# Critical trapped charge for isolation-edge leakage

I want the amount of positive charge that an isolation oxide can hold before the p-type semiconductor next to it inverts and joins two n-type regions by a sheet of electrons. The charge may have been left by ionising radiation or by a plasma step. I take its amount and position as given and solve the electrostatics.

## 1. Premises and conventions

I write $q>0$ for the elementary charge, $T$ for the temperature and $\phi_t=k_BT/q$ for the thermal voltage. Permittivities are absolute, and units are SI. The potential $\psi$ is zero in the neutral bulk, and the field is $E=-d\psi/dx$.

1. **Geometry.** The sidewall is the plane $x=0$. The semiconductor, of permittivity $\varepsilon_s$, fills $x>0$. The oxide, of permittivity $\varepsilon_{ox}$ and thickness $t$, fills $-t<x<0$. All electrostatic quantities depend on $x$ alone.
2. **Doping.** The semiconductor contains a uniform density $N_A$ of fully ionised acceptors and no donors. Far from the sidewall it is neutral and free of field.
3. **Carriers.** Electrons and holes form classical gases with Boltzmann statistics and intrinsic density $n_i$. The two n-type regions touch the sidewall and are held at the bulk potential, so the carriers share one Fermi level.
4. **Trapped charge.** The oxide holds a fixed net charge density $q\,n_t(s)\ge 0$, where $s=-x$ is the distance from the sidewall. There are no interface states whose charge changes with the potential.
5. **Electrode.** A conductor covers the far face of the oxide. Its voltage $V$ is measured from the flat-band voltage of the uncharged structure. This absorbs the work-function difference and makes $\psi(-t)=V$.
6. **Threshold.** I say that inversion begins when the electron density at the sidewall equals the hole density in the bulk. Section 6 shows what this convention means for the leakage.

## 2. The neutral bulk

The bulk hole and electron densities $p_0$ and $n_0$ obey the law of mass action, $p_0n_0=n_i^2$, and neutrality, $p_0-n_0=N_A$. I satisfy the first by writing $p_0=n_ie^{b}$ and $n_0=n_ie^{-b}$. The second then fixes $b$, and with it the Fermi potential $\phi_F$:

$$N_A=2n_i\sinh b,\qquad \phi_F=\phi_t\,b=\phi_t\operatorname{arsinh}\frac{N_A}{2n_i}. \tag{1}$$

To reach the logarithmic form I put $y=n_i/N_A$ and use $\operatorname{arsinh}z=\ln\left(z+\sqrt{z^2+1}\right)$:

$$b-\ln\frac{N_A}{n_i}=\ln\frac{1+\sqrt{1+4y^2}}{2}.$$

The right side is positive. Since $\sqrt{1+4y^2}<1+2y^2$ and $\ln(1+y^2)<y^2$, it is smaller than $y^2$. For $N_A\gg n_i$ I may therefore write

$$\phi_F\simeq\frac{k_BT}{q}\ln\frac{N_A}{n_i}, \tag{2}$$

with an error below $\phi_t(n_i/N_A)^2$.

## 3. Charge in the semiconductor at a given surface potential

I use the reduced potential $u=\psi/\phi_t$ and mark values at the sidewall with the index $s$. Positive oxide charge attracts electrons and repels holes, so the case I need is $u_s>0$. By premise 3,

$$n=n_0e^{u}=n_ie^{u-b},\qquad p=p_0e^{-u}=n_ie^{b-u}. \tag{3}$$

The space charge density is $\rho=q(p-n-N_A)$, and Poisson's equation becomes

$$\varepsilon_s\frac{d^2\psi}{dx^2}=q\left[N_A+2n_i\sinh(u-b)\right]. \tag{4}$$

By (1) the bracket vanishes at $u=0$, as it must in the neutral bulk.

I multiply (4) by $d\psi/dx=\phi_t\,du/dx$. The left side becomes the derivative of $\varepsilon_sE^2/2$ with respect to $x$. I then integrate from the bulk, where $u=0$ and $E=0$, to a point with potential $u$:

$$\frac{\varepsilon_s}{2}E^2=q\phi_t\,G(u), \tag{5}$$

$$G(u)=\int_0^u\left[N_A+2n_i\sinh(u'-b)\right]du'=N_Au+2n_i\left[\cosh(u-b)-\cosh b\right]. \tag{6}$$

The integrand is zero at $u'=0$ and increases with $u'$. Hence $G$ is positive and strictly increasing for $u>0$. The field thus has no zero at positive $u$, and the potential falls monotonically from the sidewall to the bulk. This selects the positive root $E>0$ in (5).

Gauss's law gives the total charge per area in the semiconductor:

$$Q_s=\int_0^\infty\rho\,dx=\varepsilon_s\left[E(\infty)-E_s\right]=-\varepsilon_sE_s .$$

I count this negative charge in elementary charges per area, $Q_s=-qN(u_s)$. From (5),

$$N(u)=\frac{\varepsilon_sE}{q}=\sqrt{\frac{2\varepsilon_s\phi_t}{q}\,G(u)}. \tag{7}$$

Because $G$ increases strictly, each positive value of $N$ belongs to one surface potential.

## 4. Charge balance across the oxide

Next I need the value of $N$ that a given trapped charge demands. The displacement field is continuous at the sidewall. Gauss's law, applied to the slab of oxide between the sidewall and the depth $s$, gives

$$\varepsilon_{ox}E_{ox}(s)=\varepsilon_sE_s-q\int_0^s n_t(s')\,ds', \tag{8}$$

where $E_{ox}$ is counted positive towards the semiconductor. The voltage across the oxide is the integral of this field:

$$V-\psi_s=\int_0^tE_{ox}\,ds=\frac{\varepsilon_sE_s\,t}{\varepsilon_{ox}}-\frac{q}{\varepsilon_{ox}}\int_0^t\!ds\int_0^s n_t(s')\,ds'.$$

I exchange the order of the two integrations. For fixed $s'$ the variable $s$ runs from $s'$ to $t$, so the double integral equals $\int_0^t(t-s')\,n_t(s')\,ds'$. Multiplying by the oxide capacitance per area, $C_{ox}=\varepsilon_{ox}/t$, and using (7), I obtain

$$qN(u_s)=qN_{ot}+C_{ox}(V-\psi_s), \tag{9}$$

with the effective sheet density of trapped charge

$$N_{ot}=\int_0^t\left(1-\frac{s}{t}\right)n_t(s)\,ds. \tag{10}$$

Equation (10) fixes what I mean by $N_{ot}$. A charge at the sidewall counts in full, a charge at the electrode does not count, and charge spread evenly through the oxide counts with weight $1/2$.

The last term of (9) is the charge induced by the voltage between the electrode and the semiconductor surface. I call it the gate term. It tends to zero when $t$ grows at fixed $V$ and fixed $N_{ot}$. In this **thick-oxide limit** the balance reduces to

$$N(u_s)=N_{ot}. \tag{11}$$

For any thickness I can rearrange (9) as $qN(u_s)+C_{ox}\phi_tu_s=qN_{ot}+C_{ox}V$. The left side increases strictly with $u_s$. At fixed $V$ the surface potential therefore rises with the trapped charge, and there is at most one critical value at which it passes the threshold.

## 5. The critical charge

Premise 6 requires $n_0e^{u_s}=p_0$. Since $p_0/n_0=e^{2b}$, the threshold lies at

$$u_s=2b,\qquad \psi_s=2\phi_F. \tag{12}$$

At this point $\cosh(u_s-b)=\cosh b$, and the bracket in (6) vanishes:

$$G(2b)=2bN_A.$$

The cancellation follows from symmetry. The mobile-carrier term $\sinh(u-b)$ is odd about $u=b$, so the holes on $0<u<b$ and the electrons on $b<u<2b$ contribute equal and opposite amounts to the integral.

I insert $G(2b)$ into (7), use $\phi_tb=\phi_F$, and call the result $N_0$. By (11) it is the critical trapped charge in the thick-oxide limit:

$$\boxed{\,N_{ot}^{\mathrm{crit}}=N_0=\sqrt{\frac{4\varepsilon_sN_A\phi_F}{q}}\,} \tag{13}$$

This holds under premises 1 to 6 with the gate term absent. The Fermi potential is given by (1), or by (2) when $N_A\gg n_i$.

**The equivalent depletion width.** I can attach a length to (13). A layer of bare acceptors of width $x_d$ holds $N_Ax_d$ charges per area. Its field falls linearly to zero, so it drops the potential $qN_Ax_d^2/(2\varepsilon_s)$. Setting this drop equal to $2\phi_F$ gives

$$x_d=\sqrt{\frac{4\varepsilon_s\phi_F}{qN_A}},\qquad N_Ax_d=N_0. \tag{14}$$

The depletion approximation thus reproduces the threshold charge of the full equation (4), because of the cancellation just found.

**The size of the gate term.** For a finite oxide I put (12) into (9) and solve for the trapped charge:

$$N_{ot}^{\mathrm{crit}}=N_0+\frac{C_{ox}}{q}(2\phi_F-V)=N_0(1+\delta). \tag{15}$$

Since $N_{ot}\ge0$ by premise 4, I take $V$ low enough that (15) is not negative. From (13) and (14), $qN_0=4\varepsilon_s\phi_F/x_d$. The relative correction is therefore

$$\delta=\frac{\varepsilon_{ox}\,x_d}{2\varepsilon_s\,t}\left(1-\frac{V}{2\phi_F}\right). \tag{16}$$

The condition for dropping the gate-induced field is $|\delta|\ll1$. It involves the ratio of depletion width to oxide thickness as well as the electrode voltage. For $V<2\phi_F$ the gate term in (9) is negative at threshold, and the critical $N_{ot}$ exceeds $N_0$. For $V>2\phi_F$ the gate term is positive, and the critical $N_{ot}$ is less than $N_0$. At $V=2\phi_F$ equation (13) holds for any thickness.

## 6. From surface potential to leakage

I still have to connect the threshold convention with conduction along the sidewall. I define the channel as the electrons in excess of the bulk density, with sheet density

$$N_e=\int_0^\infty(n-n_0)\,dx.$$

Since the potential is monotonic, I can change the variable with $dx=-\phi_t\,du/E$ and take $E=qN(u)/\varepsilon_s$ from (7):

$$N_e(u_s)=\frac{\varepsilon_s\phi_t}{q}\int_0^{u_s}\frac{n_0\,(e^u-1)}{N(u)}\,du. \tag{17}$$

The integrand is finite at the lower limit. There $G\simeq n_iu^2\cosh b$, so the numerator and the denominator both vanish linearly in $u$.

For transport I add one premise: the channel electrons have a constant mobility $\mu_n$. Let the channel have width $w$ and length $L$, and apply a small voltage $V_D$ between the n-type regions. The current per width is $q\mu_nN_e$ times the gradient of the electron quasi-Fermi potential along the sidewall. To first order in $V_D$, the density keeps its equilibrium value and the gradient has magnitude $V_D/L$. The leakage current and the sheet conductance $\sigma$ are then

$$I=\frac{w}{L}\,\sigma V_D,\qquad \sigma=q\mu_nN_e. \tag{18}$$

Now I ask what fraction of a small addition to the semiconductor charge goes into the channel. Differentiating (17), and the square of (7), gives

$$\frac{dN_e}{du_s}=\frac{\varepsilon_s\phi_t}{q}\,\frac{n_0(e^{u_s}-1)}{N},\qquad \frac{dN}{du_s}=\frac{\varepsilon_s\phi_t}{q}\,\frac{G'(u_s)}{N}.$$

With $N_A=p_0-n_0$ the derivative of $G$ factorises:

$$G'(u)=n_0(e^u-1)+p_0(1-e^{-u})=(e^u-1)\left(n_0+p_0e^{-u}\right).$$

In the ratio of the two derivatives the factors $N$ and $e^{u_s}-1$ cancel, which leaves

$$f\equiv\frac{dN_e}{dN}=\frac{n_0}{n_0+p_0e^{-u_s}}=\frac{1}{1+e^{\,2b-u_s}}. \tag{19}$$

In the thick-oxide limit $N=N_{ot}$, so $f$ is the number of channel electrons gained per added trapped charge. I draw three consequences.

- **Below threshold**, $f<e^{u_s-2b}$ and $f<1/2$. Most of each added charge is balanced by pushing holes away from the sidewall.
- **At threshold**, $f=1/2$ for every doping and temperature. The critical charge is the point at which added electrons and removed holes share the balance equally.
- **Above threshold**, $1/2<f<1$, and $f$ tends to 1 as $u_s$ grows. The conductance approaches linear growth with slope $q\mu_n$ per unit of $N_{ot}$.

Integrating the last pair of bounds from $N_0$ to a larger $N_{ot}$ gives

$$\tfrac12\,(N_{ot}-N_0)<N_e-N_e(2b)<N_{ot}-N_0. \tag{20}$$

Thus $N_0$ marks the knee of a smooth curve of conductance against trapped charge. The conductance at the knee is finite and follows from (17) and (18) with $u_s=2b$.

## 7. Dependence on the sidewall doping

At fixed temperature, (13) gives $N_0\propto\sqrt{N_Ab}$. Two dopings $N_{A1}$ and $N_{A2}$ therefore have critical charges in the ratio

$$\frac{N_{0,2}}{N_{0,1}}=\sqrt{\frac{N_{A2}}{N_{A1}}}\,\sqrt{\frac{b_2}{b_1}}. \tag{21}$$

To measure the departure from a square root I take the logarithmic derivative. Equation (1) gives $d\ln N_A/db=\coth b$, so

$$m\equiv\frac{d\ln N_0}{d\ln N_A}=\frac12+\frac{1}{2b}\,\frac{db}{d\ln N_A}=\frac12\left(1+\frac{\tanh b}{b}\right). \tag{22}$$

The exponent exceeds $1/2$ by less than $1/(2b)$. For $b\gg1$, the tolerable positive charge rises approximately as the square root of the sidewall doping, and the remaining factor is the square root of a logarithm.

Because $\tanh b<b$, the exponent is also below 1. The width $x_d=N_0/N_A$ therefore grows as the doping is lowered. By (16), a lighter doping needs a thicker oxide to keep the same $\delta$ at $V=0$.

I can also invert (13) to find the doping at which a prescribed charge $N_*$ is critical. Using (2) and squaring gives

$$\frac{N_A}{n_i}\ln\frac{N_A}{n_i}=K,\qquad K=\frac{qN_*^2}{4\varepsilon_s\phi_tn_i}.$$

With $z=\ln(N_A/n_i)$ this reads $ze^z=K$. Its solution for $K>0$ is the principal branch of the Lambert function, $z=W_0(K)$. Since $e^z=K/z$,

$$N_A^{*}=\frac{n_iK}{W_0(K)}. \tag{23}$$

In the thick-oxide limit, and for $N_A^*\gg n_i$, any doping above $N_A^*$ keeps the sidewall below threshold at the charge $N_*$.

## 8. Numerical illustration: local oxidation with light field doping

I model the edge of a local-oxidation field oxide as a flat boundary under an oxide of uniform thickness. The conditions are a temperature of 300 K, a light field doping $N_A$ = 10¹⁶ cm⁻³, a thickness $t$ = 600 nm and an electrode voltage $V$ = 0 V.

The material parameters are assumed round values: relative permittivities of 12 for the semiconductor and 4 for the oxide, an intrinsic density of 10¹⁰ cm⁻³, and a channel mobility of 400 cm²/(V s). All results below belong to this model.

**Threshold.** The thermal voltage is 25.9 mV. Equation (1) gives $b$ = 13.82 and $\phi_F$ = 0.357 V, so inversion begins at a surface potential of 0.714 V. From (13) and (14),

$N_0$ = **3.08 × 10¹¹ cm⁻²**, with $x_d$ = 308 nm.

If the charge is spread evenly through the oxide, (10) requires a total of 6.16 × 10¹¹ cm⁻² to produce this effective density.

**Leakage.** In the thick-oxide limit I solve (11) for the surface potential at five values of the trapped charge. I then evaluate (17), (19) and (18) in turn.

| $N_{ot}/N_0$ | $\psi_s$ (V) | $N_e$ (cm⁻²) | $f$ | $\sigma$ (S per square) |
|---|---|---|---|---|
| 0.6 | 0.283 | 559 | 5.68 × 10⁻⁸ | 3.58 × 10⁻¹⁴ |
| 0.8 | 0.483 | 9.34 × 10⁵ | 1.30 × 10⁻⁴ | 5.99 × 10⁻¹¹ |
| 1 | 0.714 | 5.73 × 10⁹ | 1/2 | 3.67 × 10⁻⁷ |
| 1.2 | 0.776 | 5.49 × 10¹⁰ | 0.915 | 3.52 × 10⁻⁶ |
| 1.4 | 0.797 | 1.13 × 10¹¹ | 0.961 | 7.24 × 10⁻⁶ |

The step from the second row to the threshold multiplies the conductance by 6100. The equal step between the last two rows multiplies it by 2.1. Over that last step the channel gains 0.94 electrons per added trapped charge, which lies between 1/2 and 1 as (19) requires. At the threshold itself the channel holds 1.9 % of the semiconductor charge, although it already takes half of each further increment.

A rounded knee at $N_0$ appears when I plot the conductance, in units of $q\mu_nN_0$, against the trapped charge in the thick-oxide limit, with $N_A$ = 10¹⁶ cm⁻³ and $T$ = 300 K. The slope of this curve is $f$, which rises from nearly zero through 1/2 at threshold towards 1. For comparison I draw a sharp onset, in which the channel is empty up to $N_0$ and gains one electron for every further trapped charge.

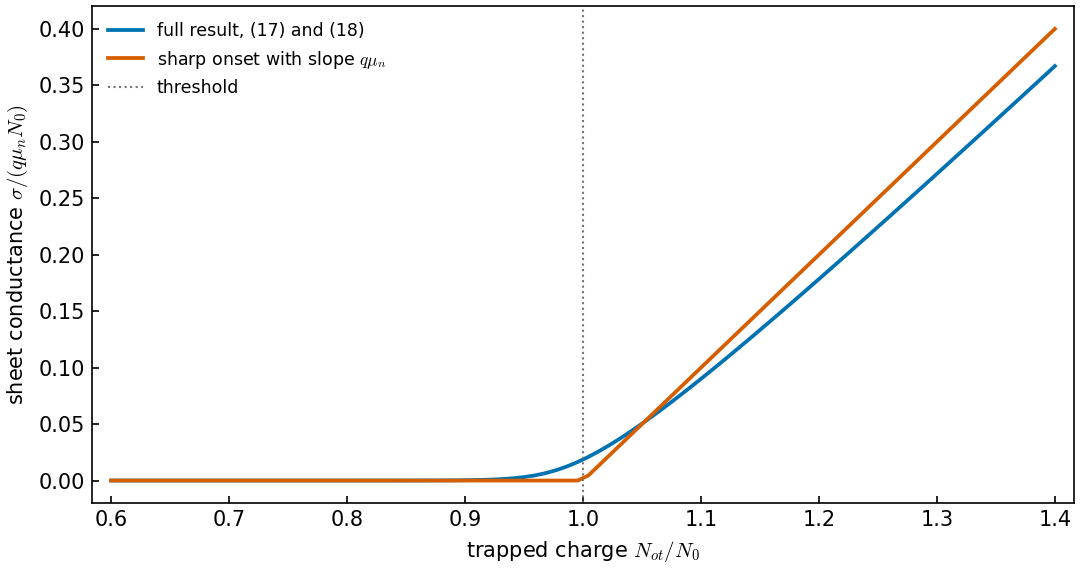

**Gate term.** For the stated thickness and voltage, (16) gives $\delta$ = 0.0855. The critical charge from (15) is 3.34 × 10¹¹ cm⁻², less than a tenth above $N_0$. With the electrode raised to 3 V, the correction becomes $\delta$ = −0.274 and the critical charge falls to 2.24 × 10¹¹ cm⁻². That is more than a fifth below $N_0$, so for this bias I keep the gate term.

**Doping.** I return to the thick-oxide limit. At the light field doping, (22) gives the exponent $m$ = 0.536. Raising the doping to 10¹⁷ cm⁻³ raises the critical charge to 1.05 × 10¹² cm⁻². This is a factor of 3.42, against 3.16 for a pure square root. The charge that inverts the lightly doped sidewall produces a surface potential of 0.0967 V on the more heavily doped one. This is below its Fermi potential of 0.417 V, so by (3) holes remain the majority carriers there. Finally, by (23), the model sidewall stays below threshold at a trapped charge of 10¹² cm⁻² if its doping exceeds 9.10 × 10¹⁶ cm⁻³, which is 9.1 times the light field doping.